# Optimal microchannel width at fixed pumping power

Narrowing the channels of a cold plate adds wall area and shortens the conduction path through the liquid. At fixed pumping power it also reduces the flow, so the liquid warms more between inlet and outlet. We express both effects as thermal resistances and find the width that minimises their sum.

## Geometry and premises

The base of the plate has length $L$ along the flow and width $W$ across it. It carries parallel channels of width $w$, separated by fins of height $H$ and thickness $t$ and closed by an insulating lid. The open fraction is $\phi = w/(w+t)$. The pitch is therefore $w/\phi$, and the number of channels is $N = \phi W/w$, which we treat as a continuous variable. The coordinate $x$ runs along the flow from the inlet, $y$ runs across a channel from its midplane, and $z$ runs upward from the fin roots.

The results hold under these premises:

1. **Liquid.** The coolant is incompressible and Newtonian, with constant density $\rho$, specific heat $c$, viscosity $\mu$ and thermal conductivity $k$.
2. **Deep channels.** We take $H \gg w$ and treat each channel as a gap between parallel plates. Friction and heat transfer at its floor and lid are left out.
3. **Developed laminar flow.** The flow is steady and laminar, with a velocity profile independent of $x$. The pressure drop $\Delta p$ is that of the channels, without manifolds or tubing.
4. **Uniform heating.** A uniform heat flux $q$ per base area enters at the fin roots and passes entirely into the liquid. Viscous heating, conduction along $x$, and conduction along $z$ within the liquid are left out.
5. **Developed temperature field.** The gradient $\partial T/\partial x$ has the same value at every point of the liquid and the fins.
6. **Efficient fins.** At each $x$, a fin has one temperature $T_w$ over its whole height. Step 6 lifts this premise.

The pumping power per base area is the hydraulic power delivered to the channels divided by the area they cool:

$$P = \frac{\Delta p\, Q}{LW}, \tag{1}$$

where $Q$ is the total volume flow. We vary $w$ while holding $P$, $H$, $\phi$, $L$ and $W$ fixed, so the fin thickness changes in proportion to $w$.

The quantity to minimise is the thermal resistance for unit base area,

$$R = \frac{T_{\max} - T_{\mathrm{in}}}{q}, \tag{2}$$

where $T_{\max}$ is the highest fin-root temperature and $T_{\mathrm{in}}$ is the mixed-mean temperature of the liquid at the inlet. Dividing $R$ by $LW$ gives the resistance of the whole plate in K/W.

## Step 1: Flow at fixed pumping power

In developed flow the liquid does not accelerate, so the pressure gradient balances the viscous stress:

$$\mu \frac{d^2u}{dy^2} = -\frac{\Delta p}{L}.$$

Define $\eta = 2y/w$, which puts the walls at $\eta = \pm 1$. Integrating twice with no slip at the walls gives $u = \Delta p\, w^2(1-\eta^2)/(8\mu L)$. The average of $1-\eta^2$ across the gap is $2/3$, so the mean velocity $\bar u$ and the profile are

$$\bar u = \frac{\Delta p\, w^2}{12\mu L}, \qquad u = \frac{3}{2}\,\bar u\,(1-\eta^2). \tag{3}$$

The open cross-section of the plate is $NwH = \phi WH$, so $Q = \phi WH\bar u$. Substituting this flow and the pressure drop from (3) into (1) gives

$$P = \frac{12\mu L\bar u}{w^2}\,\frac{\phi WH\bar u}{LW} = \frac{12\mu H\phi\,\bar u^2}{w^2}.$$

Fixing $P$ therefore fixes the ratio $w/\bar u$, a time that we call $\tau$:

$$\bar u = \frac{w}{\tau}, \qquad \tau = \sqrt{\frac{12\mu H\phi}{P}}. \tag{4}$$

The flow and the pressure drop become

$$Q = \frac{\phi WHw}{\tau}, \qquad \Delta p = \frac{12\mu L}{w\tau}. \tag{5}$$

At fixed pumping power, halving the width halves the flow and doubles the pressure drop.

## Step 2: The caloric resistance

The bulk temperature $T_b$ is the velocity-weighted mean temperature of the liquid over a cross-section. Between the inlet and position $x$ the liquid absorbs the power $qWx$. Energy conservation then gives

$$\rho c\,Q\,[T_b(x) - T_{\mathrm{in}}] = qWx.$$

The bulk temperature rises linearly and is highest at the outlet. Its total rise divided by $q$ is the caloric resistance. With $Q$ from (5),

$$R_{\mathrm{cal}} = \frac{LW}{\rho c\,Q} = \frac{L\tau}{\rho c\,H\phi\,w}. \tag{6}$$

This resistance is proportional to $1/w$ and favours wide channels.

## Step 3: The heat transfer coefficient

Let $q_w$ be the heat flux from each wall into the liquid. A horizontal slice of a channel, of height $dz$, carries the flow $\bar u w\,dz$ and is heated by two walls. By premise 5 all its points warm at the same rate along $x$, so

$$\rho c\,\bar u\,w\,\frac{\partial T}{\partial x} = 2q_w. \tag{7}$$

Inside the slice, the heat carried along the channel is supplied by conduction across the gap:

$$\rho c\,u\,\frac{\partial T}{\partial x} = k\,\frac{\partial^2 T}{\partial y^2}.$$

Insert the profile (3), eliminate $\partial T/\partial x$ with (7), and change the variable to $\eta$:

$$\frac{\partial^2 T}{\partial \eta^2} = \frac{3q_w w}{4k}\,(1-\eta^2).$$

The solution that is symmetric about the midplane and equals $T_w$ at the walls is

$$T_w - T = \frac{q_w w}{16k}\,(5 - 6\eta^2 + \eta^4).$$

Weighting this difference with $u/\bar u$ and averaging over the half gap gives the difference between wall and bulk:

$$T_w - T_b = \frac{q_w w}{16k}\int_0^1 \frac{3}{2}(1-\eta^2)(5-6\eta^2+\eta^4)\,d\eta = \frac{17}{70}\,\frac{q_w w}{k},$$

since the integral equals $\tfrac{3}{2}\left(5-\tfrac{11}{3}+\tfrac{7}{5}-\tfrac{1}{7}\right) = \tfrac{136}{35}$.

The heat transfer coefficient is defined as $h = q_w/(T_w - T_b)$. We base the Nusselt number on the hydraulic diameter, four times the flow area divided by the wetted perimeter, which is $2w$ for parallel plates:

$$\mathrm{Nu} = \frac{2wh}{k} = \frac{140}{17}, \qquad h = \frac{\mathrm{Nu}\,k}{2w}. \tag{8}$$

Thus $\mathrm{Nu}$ is a constant, equal to 8.235, and $h$ does not depend on the velocity.

## Step 4: The convective resistance

One pitch of the base collects the power $qw/\phi$ per unit length and passes it to two walls of height $H$. The wall flux is therefore

$$q_w = \frac{qw}{2H\phi}. \tag{9}$$

The convective resistance is the wall-to-bulk temperature difference divided by $q$. From (8) and (9),

$$R_{\mathrm{conv}} = \frac{q_w}{hq} = \frac{w^2}{\mathrm{Nu}\,k\,H\phi}. \tag{10}$$

One factor of $w$ comes from the wall area, which varies as $1/w$. The other comes from $h$, which also varies as $1/w$. This resistance favours narrow channels.

## Step 5: The optimum

Because $T_w - T_b$ is the same at every $x$, the wall is hottest where the liquid is hottest, at the outlet. The two temperature differences add there, and (2) becomes

$$R(w) = R_{\mathrm{conv}} + R_{\mathrm{cal}} = aw^2 + \frac{b}{w}, \tag{11}$$

with the coefficients

$$a = \frac{1}{\mathrm{Nu}\,k\,H\phi}, \qquad b = \frac{L\tau}{\rho c\,H\phi}.$$

Neither coefficient depends on $w$. The stationary point $w_*$ satisfies

$$\frac{dR}{dw} = 2aw_* - \frac{b}{w_*^2} = 0, \tag{12}$$

so $w_*^3 = b/(2a)$. The common factor $H\phi$ in the denominators cancels, and inserting $\tau$ from (4) gives the optimal width:

$$\boxed{\,w_*^3 = \frac{\mathrm{Nu}\,k\,L}{2\rho c}\,\sqrt{\frac{12\mu H\phi}{P}}\,} \tag{13}$$

Multiplying (12) by $w_*$ gives $b/w_* = 2aw_*^2$, that is,

$$R_{\mathrm{cal}} = 2R_{\mathrm{conv}} \quad \text{at } w = w_*. \tag{14}$$

At the optimum, two thirds of the temperature rise goes into warming the coolant, and one third drives heat from the walls into it. The total is $R_* = 3aw_*^2$, which with (13) reads

$$R_* = 3\left[\frac{3\mu L^2}{\mathrm{Nu}\,k\,(\rho c)^2H^2\phi^2P}\right]^{1/3}. \tag{15}$$

To show that this is the minimum, write $w = sw_*$. Equations (11) and (14) give

$$\frac{R}{R_*} = \frac{1}{3}\left(s^2 + \frac{2}{s}\right) = 1 + \frac{(s-1)^2(s+2)}{3s}. \tag{16}$$

The last term is positive for every positive $s$ other than 1, so $w_*$ is the global minimum. Equation (16) also gives the cost of missing it at the same $P$ and $\phi$. A channel one fifth too narrow raises $R$ by 4.7 percent, and one that is one fifth too wide raises it by 3.6 percent.

Equations (13) and (15) show that $w_* \propto P^{-1/6}$ and $R_* \propto P^{-1/3}$. Halving the minimum resistance through the pump therefore takes eight times the pumping power, with channels narrower by a factor $\sqrt{2}$.

## Step 6: Fins of finite conductivity

We now replace premise 6 by one-dimensional conduction along $z$ in fins of conductivity $k_s$, and keep premises 1 to 5. In (7), neither $\bar u$ nor $\partial T/\partial x$ depends on $z$. The wall flux is then still uniform over the height and is still given by (9).

At height $z$, a fin conducts the heat that its two faces release above that height:

$$-k_s t\,\frac{\partial T_w}{\partial z} = 2q_w(H-z).$$

The fin thickness is $t = w(1-\phi)/\phi$, so (9) gives $2q_w/t = q/[H(1-\phi)]$. Integrating from the root,

$$T_w(0) - T_w(z) = \frac{q}{k_sH(1-\phi)}\left(Hz - \frac{z^2}{2}\right).$$

By Steps 3 and 4, each slice of liquid has a bulk temperature that lies $qR_{\mathrm{conv}}$ below the wall temperature at its own height. All slices carry the same flow, so the bulk temperature of the whole channel is the plain average over $z$. The average of $Hz - z^2/2$ is $H^2/3$, and the fin root lies above the bulk temperature by $q(R_{\mathrm{conv}} + R_{\mathrm{fin}})$, where

$$R_{\mathrm{fin}} = \frac{H}{3k_s(1-\phi)}. \tag{17}$$

This term adds to (11) and does not contain $w$. Under premises 1 to 5, finite fin conductivity therefore raises the minimum resistance to $R_* + R_{\mathrm{fin}}$ and leaves (13) and (14) unchanged. The efficient-fin result is recovered when $R_{\mathrm{fin}} \ll R_*$.

## Numerical illustration: a copper cold plate on a laptop pump

We represent the copper plate by a model solid with an assumed conductivity $k_s$ of 400 W/(m K). The coolant is a model liquid with these assumed properties:

- density $\rho$ of 1000 kg/m³,
- specific heat $c$ of 4200 J/(kg K),
- viscosity $\mu$ of 0.001 Pa s,
- conductivity $k$ of 0.6 W/(m K).

The pump is assumed to deliver a hydraulic power of 10 mW to the channels. All results below belong to this model.

The base is 10 mm long and 10 mm wide, the fins are 1 mm high, and the open fraction is 0.5. The heat load is 50 W. Hence $P$ is 100 W/m² and $q$ is 50 W/cm².

Equation (4) gives a time $\tau$ of 0.245 ms, and (13) gives an optimal width of **113 µm**. The plate then has about 44 channels, each with an aspect ratio $H/w_*$ of 8.9. The mean velocity is 0.461 m/s, and the Reynolds number $2\rho\bar u w_*/\mu$ is 104.

The table compares the optimum with half and twice that width at the same pumping power, using (5), (6), (10) and (11).

| Quantity | $w_*/2$ | $w_*$ | $2w_*$ |
|---|---|---|---|
| Width (µm) | 56.5 | 113 | 226 |
| Flow $Q$ (cm³/s) | 1.15 | 2.31 | 4.61 |
| Pressure drop $\Delta p$ (kPa) | 8.67 | 4.34 | 2.17 |
| $R_{\mathrm{conv}}$ (K cm²/W) | 0.013 | 0.052 | 0.207 |
| $R_{\mathrm{cal}}$ (K cm²/W) | 0.207 | 0.103 | 0.052 |
| Sum $R$ (K cm²/W) | 0.219 | 0.155 | 0.258 |

By (17), conduction in the fins adds 0.017 K cm²/W to each column, which is 11 percent of $R_*$.

The convective resistance, which rises as $w^2$, is compared in the figure with the caloric resistance, which falls as $1/w$, for this plate at a fixed pumping power of 10 mW and an open fraction of 0.5. Their sum has a shallow minimum at 113 µm, where $R_{\mathrm{cal}} = 2R_{\mathrm{conv}}$, so the best channel is narrower than the one at which the two curves cross. Adding $R_{\mathrm{fin}}$ lifts the sum by the same amount at every width and leaves $w_*$ unchanged.

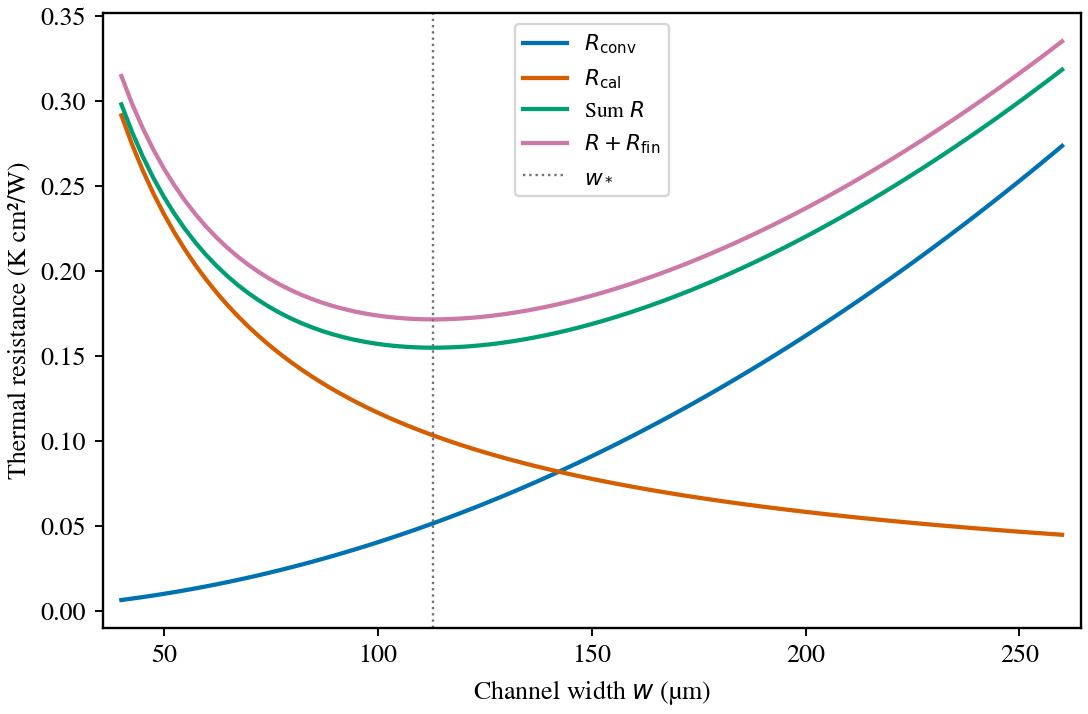

At the optimal width the pump supplies 2.31 cm³/s against 4.34 kPa. The coolant warms by 5.16 K, the transfer from wall to liquid takes 2.58 K, and conduction in the fins takes 0.83 K. The fin roots at the outlet lie 8.58 K above the inlet temperature, which corresponds to a plate resistance of 0.172 K/W.